Dear colleague,

A silicon p-i-n diode in strong forward conduction carries more current by storing more charge in its middle region. If that charge grows in proportion to the current, the resistance of the region falls as the inverse of the current, and its ohmic voltage stays fixed. The problem below turns this into numbers for a diode carrying a discharge current.

## Problem

A silicon p-i-n diode has a middle region of length $W$ = 10 µm and cross-section $A$ = 0.001 cm², at temperature $T$ = 300 K. It carries a steady forward current of $I_1$ = 0.1 A in one run and $I_2$ = 1 A in another.

The model parameters are assumed:

- electron mobility $\mu_n$ = 1000 cm²/(V s) and hole mobility $\mu_p$ = 400 cm²/(V s);
- high-level lifetime $\tau$ = 100 ns;
- donor density in the middle region $N$ = 1 × 10¹⁴ cm⁻³.

The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K).

The premises are these. The current flows in one dimension. Mobilities, lifetime and temperature do not depend on the current. Injection is high-level, so the electron and hole densities are both equal to $n$, far above $N$. Carriers recombine at the rate $n/\tau$ in the middle region and nowhere else. They obey Boltzmann statistics and the Einstein relation.

Find:

(a) the ohmic voltage of the middle region at both currents, if $n$ is uniform;

(b) the change in this voltage when diffusion shapes the density;

(c) the full potential drop across the middle region;

(d) the change in terminal voltage between the two runs;

(e) a lower bound on the ohmic voltage at a time $t_p$ = 150 ns after a current step into an initially empty middle region.

## Solution

**Conventions.** The $x$ axis points along the current, from the p⁺ end at $x=-W/2$ to the n⁺ end at $x=W/2$. The elementary charge $q$ is positive, $J=I/A$ is the current density, and $V_T=k_BT/q$ = 25.9 mV. A voltage drop is $\int E\,dx$, counted positive along the current.

### (a) Uniform density

Since no carriers recombine in the end regions, no electron current enters the p⁺ end and no hole current enters the n⁺ end. Holes therefore carry all of $J$ at the left boundary and none of it at the right. The holes that disappear in between have recombined:

$$J=q\int_{-W/2}^{W/2}\frac{n}{\tau}\,dx=\frac{q\,\bar n\,W}{\tau},\qquad \bar n=\frac{J\tau}{qW},$$

where $\bar n$ is the mean density. For uniform $n=\bar n$ the conductivity is $\sigma=q(\mu_n+\mu_p)\bar n$, and the ohmic voltage is

$$V_m=\frac{JW}{\sigma}=\frac{JW}{q(\mu_n+\mu_p)}\,\frac{qW}{J\tau}=\boxed{\frac{W^2}{(\mu_n+\mu_p)\,\tau}}.$$

The current density has cancelled. In numbers, $W^2$ = 1.00 × 10⁻⁶ cm² and $(\mu_n+\mu_p)\tau$ = 1.40 × 10⁻⁴ cm²/V, so

$V_m$ = 7.14 mV.

Here are the two runs, with each voltage computed from its own density:

| $I$ (A) | $J$ (A/cm²) | $\bar n$ (cm⁻³) | $\sigma$ (A/(V cm)) | $JW/\sigma$ (mV) |
|---|---|---|---|---|
| 0.1 | 100 | 6.24 × 10¹⁶ | 14 | 7.14 |
| 1 | 1000 | 6.24 × 10¹⁷ | 140 | 7.14 |

The field is the same in both runs, $W/[(\mu_n+\mu_p)\tau]$ = 7.14 V/cm. The ratio $V_m/I$ falls from 0.0714 Ω to 0.00714 Ω. The ohmic power $IV_m$ grows linearly with current, from 7.14 × 10⁻⁴ W to 0.00714 W.

### (b) The density that diffusion produces

A strictly uniform density cannot hand the current over from holes at one end to electrons at the other, because with no gradient the two species carry fixed fractions of $J$. To see what the gradient does, write both currents with $D_{n,p}=V_T\mu_{n,p}$ and a prime for $d/dx$:

$$J_n=q\mu_n nE+qV_T\mu_n n',\qquad J_p=q\mu_p nE-qV_T\mu_p n'.$$

Adding them and solving for the field gives

$$E=\frac{J}{q(\mu_n+\mu_p)n}-V_TB\,\frac{n'}{n},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.$$

The first term is the ohmic field. The second exists because electrons and holes diffuse at different rates; it is the subject of part (c). Putting $E$ back into the currents leaves

$$J_p=\frac{\mu_p}{\mu_n+\mu_p}J-qD_an',\qquad J_n=\frac{\mu_n}{\mu_n+\mu_p}J+qD_an',\qquad D_a=\frac{2V_T\mu_n\mu_p}{\mu_n+\mu_p}.$$

Steady hole continuity, $J_p'=-qn/\tau$, then becomes $L^2n''=n$ with $L=\sqrt{D_a\tau}$. The conditions $J_n(-W/2)=0$ and $J_p(W/2)=0$ fix the slope at each end. With $u=x/L$ and $\delta=W/(2L)$ the solution is

$$n=\frac{J\tau}{2qL}\,f(u),\qquad f(u)=\frac{\cosh u}{\sinh\delta}-B\,\frac{\sinh u}{\cosh\delta}.$$

You can check the slopes directly: $df/du$ equals $1-B$ at $u=\delta$ and $-(1+B)$ at $u=-\delta$, as the two conditions require.

The whole profile is proportional to $J$. The ohmic drop contains $J\int dx/n$, so it is independent of current for this profile too:

$$V_\Omega=\frac{J}{q(\mu_n+\mu_p)}\int_{-W/2}^{W/2}\frac{dx}{n}=\frac{2L^2}{(\mu_n+\mu_p)\tau}\int_{-\delta}^{\delta}\frac{du}{f(u)}.$$

For the integral, combine the two hyperbolic functions into one. With $\tanh u_0=B\tanh\delta$,

$$f(u)=K\cosh(u-u_0),\qquad K=\sqrt{\frac{1}{\sinh^2\delta}-\frac{B^2}{\cosh^2\delta}},$$

$$\int_{-\delta}^{\delta}\frac{du}{f(u)}=\frac{\arctan\sinh(\delta-u_0)+\arctan\sinh(\delta+u_0)}{K}.$$

The numbers are $B$ = 0.429, $D_a$ = 14.8 cm²/s, $L$ = 12.2 µm and $\delta$ = 0.411. They give

$V_\Omega$ = 7.158 mV, against $V_m$ = 7.143 mV for uniform density.

The excess is 0.21 percent. Its sign follows from the Cauchy–Schwarz inequality,

$$W^2=\left(\int\sqrt n\,\frac{1}{\sqrt n}\,dx\right)^2\le\int n\,dx\int\frac{dx}{n}.$$

Charge balance fixes $\int n\,dx=J\tau/q$, so $V_\Omega\ge V_m$, with equality for uniform density. The boxed formula is thus the lowest ohmic voltage that any density profile with this stored charge can have.

The size of the excess follows from an expansion. Write $n=\bar n(1+\varepsilon)$, where $\varepsilon$ has zero mean. Then $V_\Omega/V_m$ is the mean of $1/(1+\varepsilon)$, which is $1+\langle\varepsilon^2\rangle$ to second order in $\varepsilon$. For small $\delta$ the profile gives $\varepsilon\simeq u^2/2-\delta^2/6-B\delta u$, and averaging over $-\delta<u<\delta$ yields

$$\frac{V_\Omega}{V_m}\simeq1+\delta^4\left(\frac{1}{45}+\frac{B^2}{3}\right).$$

The correction starts at the fourth power of $W/L$. For this diode the expansion predicts an excess of 0.24 percent.

**Are the densities really equal?** The solution has to respect its own premise. Poisson's equation reads $\epsilon E'=q(p-n+N)$, where $p$ and $n$ are now the separate hole and electron densities and $\epsilon$ is the permittivity of silicon. Hence

$$\frac{|p-n|}{n}\le\frac{\epsilon|E'|}{qn}+\frac{N}{n}.$$

The lowest density in the profile is $n_{\min}=J\tau K/(2qL)$. Since $n''>0$ and $\mu_n>\mu_p$, the slope is steepest at the p⁺ end, so

$$\frac{|n'|}{n}\le g,\qquad g=\frac{\mu_nJ}{(\mu_n+\mu_p)\,qD_a\,n_{\min}}.$$

Differentiating $E$ and using $n''=n/L^2$ gives the bound

$$|E'|\le\frac{Jg}{q(\mu_n+\mu_p)n_{\min}}+V_TB\left(\frac1{L^2}+g^2\right).$$

At the smaller current, the field term $\epsilon|E'|/(qn)$ is at most 1.5 × 10⁻⁶ and the doping term $N/n$ is at most 0.0017. Both bounds fall as $1/J$, so the larger current satisfies the premise more closely still.

### (c) The full drop across the middle region

The second term of $E$ integrates to a logarithm of the end densities $n_L=n(-W/2)$ and $n_R=n(W/2)$:

$$V_D=V_TB\ln\frac{n_L}{n_R}=V_TB\ln\frac{1+B\tanh^2\delta}{1-B\tanh^2\delta}.$$

This is the Dember voltage. It depends on a ratio of densities, so it is independent of current as well. Here it is

$V_D$ = 1.44 mV,

and the full potential drop is $V_\Omega+V_D$ = 8.60 mV.

It is tempting to drop $V_D$ when the density is nearly uniform. The expansion for small $\delta$ shows why that fails:

$$V_m=2V_T(1-B^2)\,\delta^2,\qquad V_D\simeq2V_TB^2\delta^2.$$

The first relation is the boxed formula rewritten with $D_a$ and $L$. Both voltages scale as $\delta^2$, so their ratio tends to $B^2/(1-B^2)$ = 0.225 for this diode, however short the middle region is. A small density gradient matters here because the ohmic field is small too. The boxed result is therefore the ohmic part of the drop. To leading order in $\delta$ the full drop is

$$V_\Omega+V_D\simeq2V_T\delta^2=\frac{W^2}{2D_a\tau}\,V_T=\frac{(\mu_n+\mu_p)W^2}{4\mu_n\mu_p\tau}.$$

For equal mobilities $B=0$, and this reduces to the boxed formula.

How closely does the boxed formula give the ohmic and the full drop as the length of the middle region changes? The plot shows both drops divided by $V_m$ against $W$, with $\mu_n$ = 1000 cm²/(V s), $\mu_p$ = 400 cm²/(V s), $\tau$ = 100 ns and $T$ = 300 K held fixed. The ohmic drop stays close to $V_m$ in short regions and rises above it in long ones, while the full drop lies clearly above $V_m$ even in the shortest regions shown.

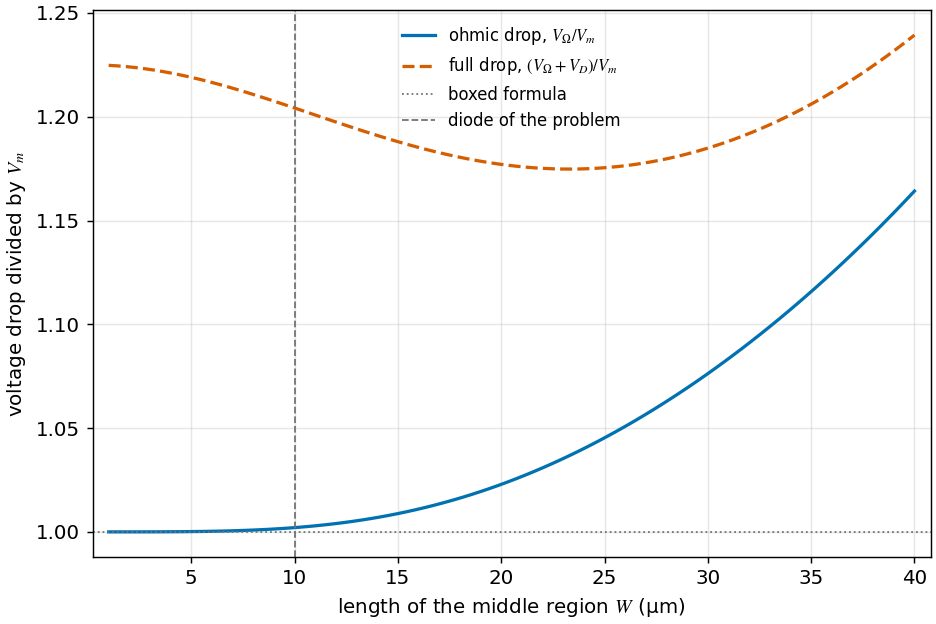

### (d) What changes at the terminals

Your meter reads the terminal voltage $V$, which also contains the two junctions. Take two further premises: the end regions and contacts drop no voltage, and each carrier's quasi-Fermi level is continuous across the junctions. Then $qV=F_n(W/2)-F_p(-W/2)$, where $F_n$ and $F_p$ are the electron and hole quasi-Fermi levels.

At the left boundary $n_L^2=n_i^2\exp[(F_n-F_p)/(k_BT)]$, with $n_i$ the intrinsic density. Across the middle region $F_n$ changes according to $J_n=\mu_nn\,F_n'$. Inserting $J_n$ from part (b) and using $D_a/\mu_n=V_T(1-B)$,

$$V=2V_T\ln\frac{n_L}{n_i}+V_\Omega-V_T(1-B)\ln\frac{n_L}{n_R}.$$

The last two terms are the same in both runs. In the first, $n_L$ is proportional to $J$, so

$$V(I_2)-V(I_1)=2V_T\ln\frac{I_2}{I_1}.$$

This is 119 mV. The middle region adds a fixed offset to the terminal voltage and no series resistance. A part of your measured voltage that rises linearly with current must then come from outside these premises.

### (e) During the pulse

After a current step the stored charge needs time to build up. Let $Q=qA\int n\,dx$ be the stored hole charge. The end conditions are unchanged, so

$$\frac{dQ}{dt}=I-\frac{Q}{\tau},\qquad Q(0)=0,\qquad Q(t)=I\tau\left(1-e^{-t/\tau}\right).$$

The high-level relations are used from the start of the step. The Cauchy–Schwarz inequality of part (b), with this charge in place of its steady value, gives

$$V_\Omega(t)\ge\frac{W^2}{(\mu_n+\mu_p)\,\tau\left(1-e^{-t/\tau}\right)}.$$

At $t_p$ = 150 ns the bound is 9.19 mV, which is 1.29 times the steady uniform value $V_m$.

The ohmic voltage itself is also independent of current at each instant. The density now obeys $D_an''=n/\tau+\partial n/\partial t$, with end slopes proportional to $J$ and zero initial density. Its solution is proportional to $J$ at every time, and $J$ cancels from $J\int dx/n$ as before.

## Results

| Quantity | Value |
|---|---|
| (a) ohmic voltage, uniform density, both currents | 7.14 mV |
| (b) increase due to the diffusion profile | 0.21 percent |
| (c) full drop across the middle region | 8.60 mV |
| (d) terminal voltage change between the runs | 119 mV |
| (e) lower bound on the ohmic voltage at $t_p$ | 9.19 mV |

These values belong to the model diode with its assumed mobilities and lifetime. For your own device, the boxed formula tells you what to put in: doubling $W$ at fixed mobilities and lifetime multiplies $V_m$ by four, and halving $\tau$ doubles it.